Stress at the foot of an etched trench: the Williams corner equation

1. The problem and its premises

A long trench with vertical walls and a flat floor is etched into silicon. Where wall and floor meet, the empty sector has an opening angle ω = 90°, or π/2. The question is how the stress in the solid depends on the distance r from this corner.

The solid is modelled as homogeneous, isotropic and linearly elastic, in plane strain along the trench and without body forces. The corner is perfectly sharp, and wall and floor are free of traction. Isotropy requires 2C₄₄/(C₁₁ − C₁₂) = 1, whereas the compiled constants of silicon (Oses 2018) give 1.56 for this ratio. The results below therefore belong to the isotropic model of the trench and not to the silicon crystal.

Polar coordinates (r, θ) are centred on the corner, with θ = 0 along the bisector of the solid. Tension is positive. The quantity sought is the hoop stress σ_θθ on the bisector at r₁ = 2 nm, when its value at r₀ = 200 nm is an assumed σ₀ = 40 MPa. It is further assumed that a single term, the leading one, carries this stress from r₀ down to r₁.

For a solid filling |θ| ≤ α, stresses that scale as r^(λ−1) and are symmetric about the bisector obey

sin(2λα) + λ sin(2α) = 0.   (1)

Antisymmetric stresses obey

sin(2λα) − λ sin(2α) = 0.   (2)

Both equations are derived in Section 5. Antisymmetric terms have σ_θθ = 0 on the bisector, so equation (1) governs the quantity sought.

2. An attempt that is wrong

The following argument contains an error, and its answer is wrong.

"The corner has an angle of 90°, so 2α = π/2. Equation (1) becomes

sin(πλ/2) + λ = 0.

For 0 < λ ≤ 1 both terms are positive, so there is no real root in this range. With λ = p + iq, the real and imaginary parts give

sin(πp/2) cosh(πq/2) = −p,
cos(πp/2) sinh(πq/2) = −q.

For p > 0 the first line needs sin(πp/2) < 0, hence p > 2. A root lies at p = 2.74, q = 1.12. Its stress on the bisector, with the phase chosen so that the cosine peaks at r₀, is

σ_θθ = σ₀ (r/r₀)^(p−1) cos[q ln(r/r₀)].

The stress fades towards the corner as r to the power 1.74. At r₁ its magnitude is at most 0.0133 MPa. The foot of the trench is unstressed."

3. The symptom

Let the opening angle ω shrink to zero while the solid fills the rest of the plane. The notch becomes a crack with faces at θ = ±π. The attempt, which sets 2α = ω, would require

sin(λω) + λ sin ω = 0.

For 0 < ω < π and 0 < λ ≤ 1 both terms are positive. The attempt thus finds no singular symmetric stress for any such notch, however narrow.

An explicit crack field contradicts this trend. Take the Airy stress function

φ = r^(3/2) [cos(θ/2) + (1/3) cos(3θ/2)].

The second term is harmonic. The first is r² times the harmonic function r^(−1/2) cos(θ/2), and is therefore biharmonic. The angular factor in brackets vanishes at θ = ±π, and so does its derivative −(1/2) sin(θ/2) − (1/2) sin(3θ/2). Both crack faces are therefore free of traction. On the bisector, σ_θθ = ∂²φ/∂r² = r^(−1/2), which diverges at the tip. A correct corner equation must contain λ = 1/2 in the crack limit, and the attempt's equation has lost it.

4. The faulty line

The fault is the line "2α = π/2". In equation (1), 2α is the angle filled by solid, because the stress function is defined there and the tractions vanish at its two edges. The angle π/2 is the opening of the trench, which contains no solid. The two angles add up to a full turn:

2α = 2π − ω.   (3)

At the foot of the trench this gives 2α = 3π/2, or 270°. The attempt has instead solved for a solid wedge of 90°, which is the shape of the silicon at the upper edge of the trench, where the vertical wall meets the horizontal top surface.

5. The mended derivation

Stress function. In plane strain without body forces, equilibrium and compatibility are satisfied by a function φ with ∇⁴φ = 0 and

σ_θθ = ∂²φ/∂r²,
σ_rθ = −∂/∂r[(1/r) ∂φ/∂θ],
σ_rr = (1/r) ∂φ/∂r + (1/r²) ∂²φ/∂θ².

Put φ = r^(λ+1) F(θ), with

F = A cos(λ+1)θ + B cos(λ−1)θ + C sin(λ+1)θ + D sin(λ−1)θ.

The terms in A and C are harmonic. Those in B and D are r² times harmonic functions, so all four are biharmonic. The stresses are

σ_θθ = λ(λ+1) r^(λ−1) F,
σ_rθ = −λ r^(λ−1) F′,
σ_rr = r^(λ−1) [F″ + (λ+1)F].

The strain energy per unit length near the corner is proportional to ∫ r^(2λ−2) r dr for real λ, which converges at r = 0 for λ > 0. This selects the positive roots.

Free faces. Zero traction at θ = ±α means F(±α) = 0 and F′(±α) = 0. Write a = (λ+1)α and b = (λ−1)α. Since the solid is symmetric about θ = 0, the even and odd parts of F separate. The even part requires

A cos a + B cos b = 0,
A(λ+1) sin a + B(λ−1) sin b = 0.

A nonzero solution exists if the determinant vanishes:

(λ−1) cos a sin b − (λ+1) sin a cos b = 0.

Because a + b = 2λα and a − b = 2α,

cos a sin b = [sin(2λα) − sin(2α)]/2,
sin a cos b = [sin(2λα) + sin(2α)]/2.

The determinant equals −[sin(2λα) + λ sin(2α)], and equation (1) follows. For the odd part the determinant is

(λ−1) sin a cos b − (λ+1) cos a sin b = −[sin(2λα) − λ sin(2α)],

which gives equation (2). Neither the biharmonic equation nor the face conditions contain an elastic constant, so λ is independent of Poisson's ratio ν.

The trench foot. With 2α = 3π/2, sin(2α) = −1, and the two equations become

symmetric: sin(3πλ/2) = λ,
antisymmetric: sin(3πλ/2) = −λ.

Consider the symmetric case first. The function sin(3πλ/2) − λ is zero at λ = 0 and rises from there. It is strictly concave up to λ = 2/3, where it is negative, so it has one root in between. For 2/3 ≤ λ ≤ 1 the sine is not positive, and there is no further real root. The root is

λ_s = 0.5445.

A complex root p + iq with q ≠ 0 and 0 < p ≤ 1 would have to satisfy

sin(3πp/2) cosh(3πq/2) = p,
cos(3πp/2) sinh(3πq/2) = q.

The second line requires a positive cosine, hence p < 1/3, and a cosine smaller than 2/(3π). The sine then exceeds 1/3, so the left side of the first line exceeds p. No such root exists, and λ_s gives the sole singular symmetric term of this power-law form with finite energy.

In the antisymmetric case, sin(3πλ/2) + λ is positive for 0 < λ ≤ 2/3. Beyond 2/3 it is strictly convex up to λ = 1, where it returns to zero from below. It therefore has one real root between 2/3 and 1:

λ_a = 0.9085.

The root λ = 1 of equation (2) carries no stress here. At λ = 1 the function sin(λ−1)θ vanishes and its place is taken by θ. The face conditions C sin(2α) + Dα = 0 and 2C cos(2α) + D = 0 then give C = D = 0 for 2α = 3π/2.

The singular stresses scale as r to the power −0.456 in the symmetric case and −0.0915 in the antisymmetric case. The symmetric term grows faster towards the corner.

Check against the symptom. Inserting equation (3) into equation (1) gives

sin[λ(2π − ω)] = λ sin ω.

For ω = 0 this is sin(2πλ) = 0, with λ = 1/2 as its smallest positive root, in agreement with the explicit crack field. For 0 < ω < π, the left side at λ = 1/2 is sin(ω/2), which exceeds the right side, sin(ω/2) cos(ω/2). At λ = 1 the left side is −sin ω and lies below the right side, sin ω. A root therefore lies between 1/2 and 1, so every such notch admits a singular symmetric stress.

The symmetric root stays close to 1/2 for narrow notches and climbs towards 1 as the notch opens out. The curve shows this root of the mended equation against the opening angle ω, for faces free of traction. At the foot of the trench, ω = 90°, it has risen only to 0.5445, so the singularity there is nearly as strong as that of a crack.

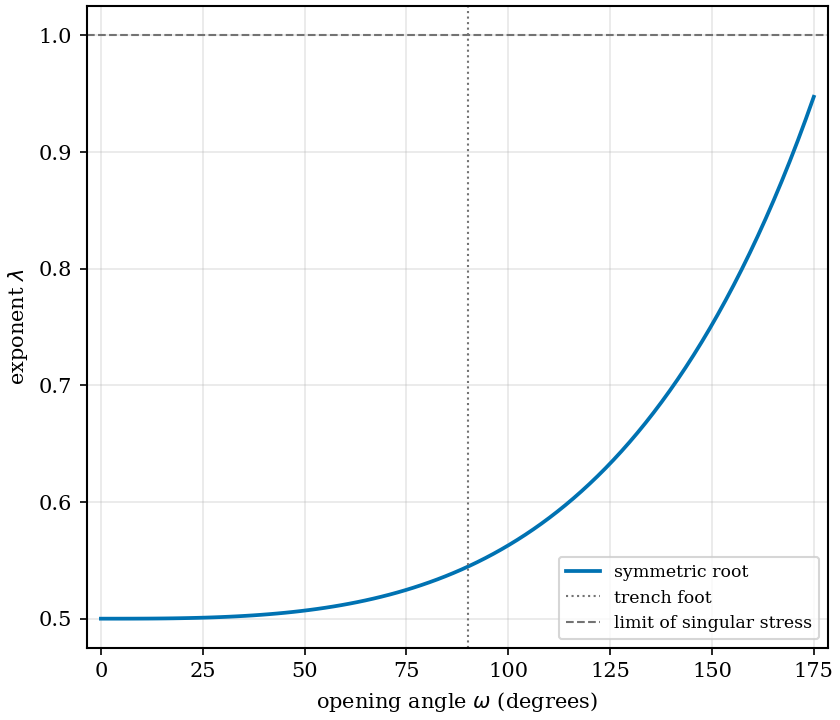

6. The size of the error

With the leading symmetric term alone, the stress on the bisector is

σ_θθ(r, 0) = σ₀ (r/r₀)^(λ_s−1).

At r₁ = 2 nm this gives 326 MPa, which is 8.15 times the assumed stress at r₀. The attempt allowed at most 0.0133 MPa. Its answer is too small by a factor of at least

(r₀/r₁)^(p−λ_s) = 2.46 × 10⁴.

The exponent itself has the wrong sign: 1.74 in place of −0.456. The attempt describes a stress that dies out at the corner, while the corner in the model concentrates it.

The same term also loads the etched surfaces. At θ = ±α the conditions F = 0 and A cos a = −B cos b reduce σ_rr to 4λB cos b · r^(λ−1). Dividing by σ_θθ(r, 0) = λ(λ+1)(A + B) r^(λ−1) gives

σ_rr(r, ±α)/σ_θθ(r, 0) = 4 cos a cos b / [(λ+1)(cos a − cos b)].

For λ = λ_s and α = 3π/4 the ratio is 0.801. At r₁ this symmetric term therefore contributes a tension of 261 MPa parallel to the surface on both the wall and the floor, where the attempt had declared the foot of the trench unstressed.